# The relativistic dipole sum rule as a test of finite bases

A finite basis replaces the Dirac Hamiltonian by a matrix, and a sum over all electron states by a sum over the eigenvectors of that matrix. The problems below derive three sums whose values are known beforehand and use them to test such a matrix for the $2s_{1/2}$ state of hydrogen-like tin, Sn$^{49+}$.

**Conventions.** The model is one electron bound to a nucleus that is assumed to be a point of infinite mass, without radiative corrections. We set $\hbar=m=c=1$, so energies are in units of $mc^2$ and lengths in units of $\hbar/(mc)$. With nuclear charge number $Z$, fine-structure constant $\alpha$ and $\zeta=Z\alpha$, the Dirac Hamiltonian is

$$H=\sum_{\mu=1}^{3}\alpha_\mu p_\mu+\beta+V,\qquad V=-\frac{\zeta}{r},\qquad p_\mu=-\mathrm{i}\frac{\partial}{\partial x_\mu}.$$

The four Hermitian $4\times4$ matrices $\alpha_\mu$ and $\beta$ anticommute with one another, and each squares to one. We take $0<\zeta<\sqrt3/2$, where $H$ is self-adjoint on wave functions with a square-integrable gradient. Its spectrum has two branches. The *positive branch* holds the bound levels between 0 and 1 and the continuum from 1 upward. The *negative branch* is the continuum from $-1$ downward.

For a normalised bound state $|a\rangle$ of energy $\varepsilon_a$, define the dipole sums

$$S_k=\sum_n(\varepsilon_n-\varepsilon_a)^k\,|\langle n|\mathbf r|a\rangle|^2,\qquad k=0,1,2.$$

The squared matrix element is summed over the three Cartesian components, and $\sum_n$ includes integration over both continua. The parts from the two branches are $S_k^+$ and $S_k^-$. The unit of $S_1$ is $\hbar^2/m$.

## Problem 1. Three sums from one commutator

Find $S_0$, $S_1$ and $S_2$ without calculating any state $|n\rangle$.

**Solution.** The states of both branches together are complete, $\sum_n|n\rangle\langle n|=1$. Hence

$$S_k=\sum_\mu\langle a|x_\mu(H-\varepsilon_a)^kx_\mu|a\rangle,$$

and $k=0$ gives $S_0=\langle r^2\rangle$, the mean square radius of state $a$.

The coordinate $x_\mu$ commutes with $\beta$ and $V$, so

$$[H,x_\mu]=-\mathrm{i}\alpha_\mu .\tag{1}$$

This constant matrix commutes with $x_\mu$, and the double commutator vanishes:

$$[x_\mu,[H,x_\mu]]=2x_\mu Hx_\mu-x_\mu^2H-Hx_\mu^2=0.$$

Its expectation value in $|a\rangle$ is $2\langle a|x_\mu(H-\varepsilon_a)x_\mu|a\rangle$, so $S_1=0$.

The matrix element of (1) reads $(\varepsilon_n-\varepsilon_a)\langle n|x_\mu|a\rangle=-\mathrm{i}\langle n|\alpha_\mu|a\rangle$. Take its squared modulus, sum over $n$, and use $\alpha_\mu^2=1$ for each of the three directions. Altogether,

$$\boxed{S_0=\langle r^2\rangle,\qquad S_1=0,\qquad S_2=3.}\tag{2}$$

The middle equation is the relativistic dipole sum rule. No expansion in $\zeta$ was made, so (2) holds to all orders in $Z\alpha$ within the stated range.

## Problem 2. How the two branches cancel

For the Schrödinger Hamiltonian $p^2/2+V$ the double commutator equals 1 in each direction, which gives $S_1=3/2$, the Thomas–Reiche–Kuhn rule. Show that $S_1^+$ tends to this value as $\zeta\to0$.

**Solution.** Introduce the weights $A_n=\sum_\mu|\langle n|\alpha_\mu|a\rangle|^2$. They are non-negative and add up to 3. From (1) and $S_1=0$,

$$S_1^+=-S_1^-=\sum_{\varepsilon_n\le-1}\frac{A_n}{\varepsilon_a-\varepsilon_n}.$$

Each denominator is at least $1+\varepsilon_a$, so

$$0\le S_1^+\le\frac{3}{1+\varepsilon_a}.\tag{3}$$

To locate the weight, use the anticommutator $H\alpha_\mu+\alpha_\mu H=2(p_\mu+V\alpha_\mu)$. Apply it to $|a\rangle$ and take the squared norm:

$$\sum_n(\varepsilon_n+\varepsilon_a)^2A_n=4\sum_\mu\big\|(p_\mu+V\alpha_\mu)|a\rangle\big\|^2=O(\zeta^2).$$

The order follows because, at fixed quantum numbers, the state's size scales as $1/\zeta$, its momentum as $\zeta$ and its potential energy as $\zeta^2$.

On the positive branch $\varepsilon_n+\varepsilon_a>\varepsilon_a$, so that branch carries a weight $O(\zeta^2)$ and the negative branch carries $3-O(\zeta^2)$. On the negative branch write

$$\frac1{\varepsilon_a-\varepsilon_n}=\frac1{2\varepsilon_a}+\frac{\varepsilon_n+\varepsilon_a}{2\varepsilon_a(\varepsilon_a-\varepsilon_n)}.$$

By the Cauchy–Schwarz inequality, the last term summed with the weights $A_n$ is at most of order $\zeta$. Since $\varepsilon_a\to1$, restoring the units gives

$$S_1^+\to\frac{3\hbar^2}{2m},\qquad S_1^-\to-\frac{3\hbar^2}{2m}.\tag{4}$$

The negative branch therefore contributes a finite amount to $S_1$ however weak the binding is.

## Problem 3. Reduction to radial channels

Write a state with angular quantum number $\kappa$ and magnetic quantum number $M$ as

$$\psi=\frac1r\begin{pmatrix}P(r)\,\Omega_{\kappa M}\\ \mathrm{i}\,Q(r)\,\Omega_{-\kappa M}\end{pmatrix}.$$

The normalised spherical spinors obey $\Omega_{-\kappa M}=-(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\Omega_{\kappa M}$, with the Pauli matrices $\boldsymbol\sigma$. The values $\kappa=-1,+1,-2$ label the *channels* $s_{1/2}$, $p_{1/2}$, $p_{3/2}$. The pair $\phi=(P,Q)$, normalised by $\int_0^\infty(P^2+Q^2)\,dr=1$, is an eigenfunction of

$$h_\kappa=\begin{pmatrix}1+V&-\dfrac{d}{dr}+\dfrac\kappa r\\ \dfrac{d}{dr}+\dfrac\kappa r&-1+V\end{pmatrix}.$$

Express $S_k$ for an $s_{1/2}$ state through radial quantities.

**Solution.** The operator $\mathbf r=r\hat{\mathbf r}$ does not mix upper and lower components. Both have the same angular matrix element, because $\boldsymbol\sigma\cdot\hat{\mathbf r}$ commutes with $\hat{\mathbf r}$ and squares to one. Each dipole matrix element is thus an angular factor times $\int r(P_nP_a+Q_nQ_a)\,dr$.

The spinor $\Omega_{-1,M}$ is independent of direction, so multiplying it by a component of $\hat{\mathbf r}$ produces orbital angular momentum 1. The three components and two values of $M$ give six orthogonal functions of equal norm. They span the two $p_{1/2}$ and four $p_{3/2}$ spinors. By rotational invariance the sums do not depend on $M$, and $\hat{\mathbf r}^2=1$ fixes the total angular weight at one. The channel weights are therefore $w_{+1}=1/3$ and $w_{-2}=2/3$:

$$S_k=\tfrac13T_k(+1)+\tfrac23T_k(-2),\qquad T_k(\kappa)=\langle r\phi_a|(h_\kappa-\varepsilon_a)^k|r\phi_a\rangle .\tag{5}$$

## Problem 4. A target for each channel

Evaluate $T_k(\kappa)$ for an $s_{1/2}$ state $\phi_a=(P,Q)$ in terms of $\langle r^2\rangle$ and $B=\int(P^2-Q^2)\,dr$.

**Solution.** At once $T_0=\langle r^2\rangle$ in both channels. Put $\Delta=\kappa+1$. The operator $h_\kappa$ differs from $h_{-1}$ by $\Delta/r$ in the off-diagonal places, and commuting $h_{-1}$ past $r$ produces the pair $(-Q,P)$. Hence

$$(h_\kappa-\varepsilon_a)\,r\phi_a=\big((\Delta-1)Q,\ (\Delta+1)P\big).\tag{6}$$

The scalar product of (6) with $r\phi_a$, and its squared norm, are

$$T_1=2\Delta\int rPQ\,dr,\qquad T_2=(\Delta-1)^2\,\frac{1-B}2+(\Delta+1)^2\,\frac{1+B}2.$$

The remaining integral follows from the radial equations

$$P'=\frac Pr+(1+\varepsilon_a-V)Q,\qquad Q'=-\frac Qr+(1-\varepsilon_a+V)P.$$

They combine to $\tfrac12(P^2+Q^2)'=(P^2-Q^2)/r+2PQ$. Multiply by $r$ and integrate by parts to obtain $-\tfrac12=B+2\int rPQ\,dr$. Thus $\int rPQ\,dr=-(1+2B)/4$, and the targets are:

| Channel | $\Delta$ | Weight | $T_1$ | $T_2$ |
|---|---|---|---|---|
| $p_{1/2}$ | $2$ | $1/3$ | $-(1+2B)$ | $5+4B$ |
| $p_{3/2}$ | $-1$ | $2/3$ | $(1+2B)/2$ | $2(1-B)$ |

The weighted sums are 0 and 3, in agreement with (2). An error in $T_1$ proportional to $\Delta$ cancels in $S_1$, so the separate channel values test more than their weighted sum does.

## Problem 5. The $2s_{1/2}$ state

Write $\varepsilon$ for the $2s_{1/2}$ energy and define

$$\gamma=\sqrt{1-\zeta^2},\quad \varepsilon=\sqrt{\frac{1+\gamma}2},\quad \lambda_a=\sqrt{1-\varepsilon^2},\quad \nu=2\gamma+1,\quad d=2\varepsilon-1.$$

With $\rho=2\lambda_ar$, the $2s_{1/2}$ solution of the radial equations is

$$P=C\sqrt{1+\varepsilon}\;\rho^\gamma e^{-\rho/2}(\nu-d-\rho),\qquad Q=-C\sqrt{1-\varepsilon}\;\rho^\gamma e^{-\rho/2}(\nu+d-\rho).$$

Find $C$, $B$ and $\langle r^2\rangle$.

**Solution.** All the integrals have the form

$$\int_0^\infty\rho^{\nu+k-1}e^{-\rho}(\nu\mp d-\rho)^2\,d\rho=\Gamma(\nu+k)\left[(d\pm k)^2+\nu+k\right].$$

Since $\nu=4\varepsilon^2-1$, the bracket at $k=0$ equals $4\varepsilon d$ for both signs. The norms of $P$ and $Q$, squared, are then in the ratio $(1+\varepsilon):(1-\varepsilon)$, which gives

$$C^2=\frac{\lambda_a}{4\varepsilon d\,\Gamma(\nu)},\qquad B=\varepsilon .$$

At $k=2$ the two brackets, weighted by $1\pm\varepsilon$, add up to $16\varepsilon d+12$. Dividing by their sum $8\varepsilon d$ at $k=0$ and multiplying by $\nu(\nu+1)/(2\lambda_a)^2$ yields

$$\langle r^2\rangle=\frac{\varepsilon(2\varepsilon+1)(8\varepsilon^2-4\varepsilon+3)}{2(1-\varepsilon^2)}.\tag{7}$$

## Problem 6. The sums in a finite basis

In both channels, expand the upper and the lower radial component in the $N$ orthonormal functions

$$u_i(r)=\sqrt{\frac{2\lambda}{g_i}}\;y^\gamma e^{-y/2}L_i^{(2\gamma)}(y),\qquad y=2\lambda r,\qquad g_i=\frac{\Gamma(i+\nu)}{i!},$$

with $i=0,\dots,N-1$. Here $L_i^{(2\gamma)}$ is a generalised Laguerre polynomial and $\lambda>0$ is a free scale. Construct the matrix of $h_\kappa$ and the finite versions of the sums for the $2s_{1/2}$ state.

**Solution.** Two matrices are needed: $W_{ij}=\int u_iu_j\,dr/r$ and $D_{ij}=\int u_iu_j'\,dr$. For the first, insert $L_i^{(2\gamma)}=\sum_{l\le i}L_l^{(2\gamma-1)}$ and use orthogonality together with $\sum_{l\le i}\Gamma(l+2\gamma)/l!=g_i/(2\gamma)$.

The second is antisymmetric, by partial integration. Also, $u_j'-\gamma u_j/r$ is a combination of $u_0,\dots,u_j$ and so is orthogonal to $u_i$ for $i>j$. The results are

$$W_{ij}=\frac\lambda\gamma\sqrt{\frac{g_{\min(i,j)}}{g_{\max(i,j)}}},\qquad D_{ij}=\gamma\,\operatorname{sgn}(i-j)\,W_{ij}.$$

The radial Hamiltonian becomes the real symmetric $2N\times2N$ matrix

$$\mathsf H_\kappa=\begin{pmatrix}1-\zeta W&-D+\kappa W\\ D+\kappa W&-1-\zeta W\end{pmatrix}.\tag{8}$$

The function $r\phi_a$ becomes a column $b$ that stacks the overlaps $b_i^P=\int u_i\,rP\,dr$ and $b_i^Q=\int u_i\,rQ\,dr$. With $\eta=\lambda_a/\lambda$, and upper signs for $P$,

$$b_i^{P,Q}=\pm\frac{C\eta^\gamma\sqrt{1\pm\varepsilon}}{(2\lambda)^{3/2}\sqrt{g_i}}\left[(\nu\mp d)I_{i1}-\eta I_{i2}\right].$$

The integrals $I_{ik}$ follow from the Laplace transform of a Laguerre polynomial, evaluated at $q=(1+\eta)/2$:

$$I_{ik}=\int_0^\infty y^{2\gamma+k}e^{-qy}L_i^{(2\gamma)}(y)\,dy=\left(-\frac{\partial}{\partial q}\right)^k\frac{g_i\,(q-1)^i}{q^{\,i+\nu}}.$$

Let $E_n$ and $v_n$ be the eigenvalues and orthonormal eigenvectors of $\mathsf H_\kappa$. The finite channel sums are

$$T_k^{(N)}(\kappa)=\sum_{n=1}^{2N}(E_n-\varepsilon)^k(v_n\cdot b)^2=b^{\mathsf T}(\mathsf H_\kappa-\varepsilon)^k\,b,\tag{9}$$

and the weights in (5) combine them into $S_k^{(N)}$. The test consists in comparing these numbers with (2), (7) and the table of Problem 4.

## Problem 7. What a pass proves

Decide whether passing the test implies that the basis is complete, or that every eigenvalue of the matrix approximates a true level.

**Solution.** Neither follows. By Parseval's theorem, $\langle r^2\rangle-S_0^{(N)}$ is the squared norm of the part of $r\phi_a$ that lies outside the basis. If that part vanishes, (9) reproduces $T_0$ and $T_1$. If the function (6) also lies in the basis, it reproduces $T_2$. The test thus probes how well these particular functions are represented.

For $\lambda=\lambda_a$, both are $y^\gamma e^{-y/2}$ times polynomials of degree at most two. A basis with $N=3$, which has six states per channel, then passes all three tests. At $Z=1$ its positive eigenvalues contribute $S_1^+=$ 1.49998, close to the limit (4).

For the second question take $\lambda=\zeta$, $\kappa=+1$ and the trial state

$$P=(1+\gamma)\,u_{N-1},\qquad Q=\zeta\,u_{N-1}.$$

For $i<N-1$ we have $D_{i,N-1}=-\gamma W_{i,N-1}$. The corresponding rows of (8) give $W_{i,N-1}$ times $-\zeta(1+\gamma)+(1+\gamma)\zeta$ in the upper block and $1-\gamma^2-\zeta^2$ in the lower block. Both vanish. In the last row of each block, $W_{N-1,N-1}=\zeta/\gamma$ and $D_{N-1,N-1}=0$ give $\gamma(1+\gamma)$ and $\gamma\zeta$.

The trial state is therefore an eigenvector with eigenvalue $\gamma$ for every $N$. By Dirac's level formula, the lowest true $p_{1/2}$ level is $2p_{1/2}$, at the energy $\varepsilon>\gamma$. The eigenvalue $\gamma$ is *spurious*: it belongs to the matrix and has no counterpart in $h_{+1}$. Problem 8 shows that it coexists with converging sums.

## Problem 8. Application to the $2s_{1/2}$ state of Sn$^{49+}$

For $Z=$ 50, find the targets and test the basis with the chosen scale $\lambda=\zeta$ at $N=4$, $8$, $12$ and $16$. At $N=12$, separate the two branches and find the effect of discarding the negative one.

**Solution.** The parameters are $\zeta=$ 0.36487, $\gamma=$ 0.93106 and $\varepsilon=$ 0.98261. The model's binding energy $(1-\varepsilon)mc^2$ is 8884 eV. Equation (7) gives $\langle r^2\rangle=$ 287.13, a root-mean-square radius of 6.54 pm. The channel targets are $T_1(+1)=$ -2.96523 and $T_1(-2)=$ 1.48261.

Equation (9) gives the following defects, each of which has the target zero:

| $N$ | $1-S_0^{(N)}/\langle r^2\rangle$ | $S_1^{(N)}$ | $S_2^{(N)}-3$ |
|---|---|---|---|
| 4 | 0.19 | −1.2 | 20 |
| 8 | 8.7 × 10⁻⁴ | −0.0073 | 0.25 |
| 12 | 1.0 × 10⁻⁶ | −9.1 × 10⁻⁶ | 4.9 × 10⁻⁴ |
| 16 | 6.4 × 10⁻¹⁰ | −5.9 × 10⁻⁹ | 9.3 × 10⁻⁷ |

From $N=4$ to $N=16$, each defect falls in magnitude by more than two orders. At $N=16$ the channel sums are -2.96523 and 1.48261, so each channel meets its own target.

The spurious $p_{1/2}$ level is present in all four bases, 2.63 × 10⁴ eV below the true $2p_{1/2}$ level. At $N=12$ it contributes $\tfrac13(\gamma-\varepsilon)(v_n\cdot b)^2=$ −2.2 × 10⁻⁵ to $S_1$. A small defect in the sums therefore does not replace a check of the eigenvalues.

At $N=12$ each channel has twelve positive and twelve negative eigenvalues. Sorting the terms of (9) by the sign of $E_n$ gives:

| Part | $S_0$ | $S_1$ | $S_2$ |
|---|---|---|---|
| Positive branch | 286.408 | 1.4617 | 0.0312 |
| Negative branch | 0.721 | -1.4617 | 2.9693 |
| Both | 287.129 | −9.1 × 10⁻⁶ | 3.0005 |
| Target | 287.129 | 0 | 3 |

The positive part of $S_1$ respects the bound (3), which here is 1.5132. It lies 2.6 percent below the low-$Z$ limit $3/2$.

The nuclear charge number $Z$ is varied in the figure, which shows $S_1^+$ and $-S_1^-$ for the $2s_{1/2}$ state with $N=12$ and $\lambda=\zeta$ throughout. The two curves coincide on this scale, as the sum rule $S_1=0$ requires. They start from the Thomas–Reiche–Kuhn value $3/2$ at small $Z$ and fall below it as $Z$ grows, while the bound (3) rises.

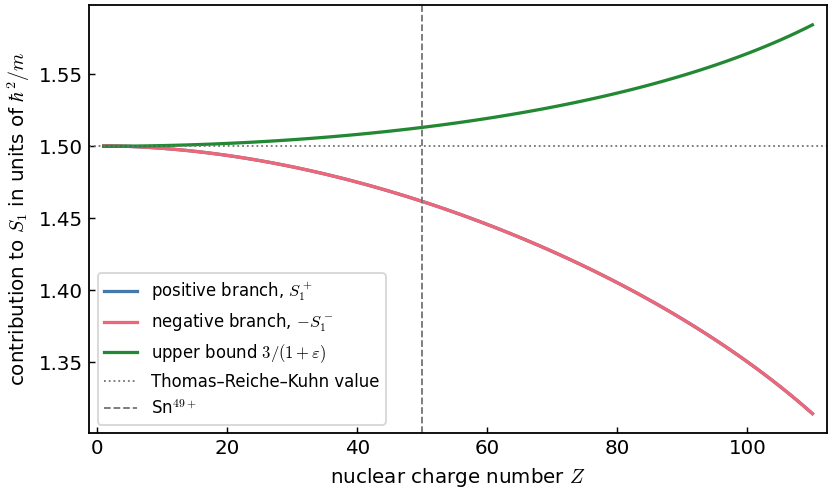

Discarding the negative branch lowers $S_0$ by 0.25 percent, so a closure test with a tolerance of one percent would still pass. The same omission removes 99.0 percent of $S_2$ and moves $S_1$ from nearly zero to 1.46, so the dipole sum rule exposes it.

In ordinary units, the positive branch of this basis contributes 0.111 $\mathrm{eV\,nm^2}$ to $S_1$ for the $2s_{1/2}$ state of Sn$^{49+}$. The negative branch contributes −0.111 $\mathrm{eV\,nm^2}$, and the two cancel to a fraction 6.2 × 10⁻⁶ of either.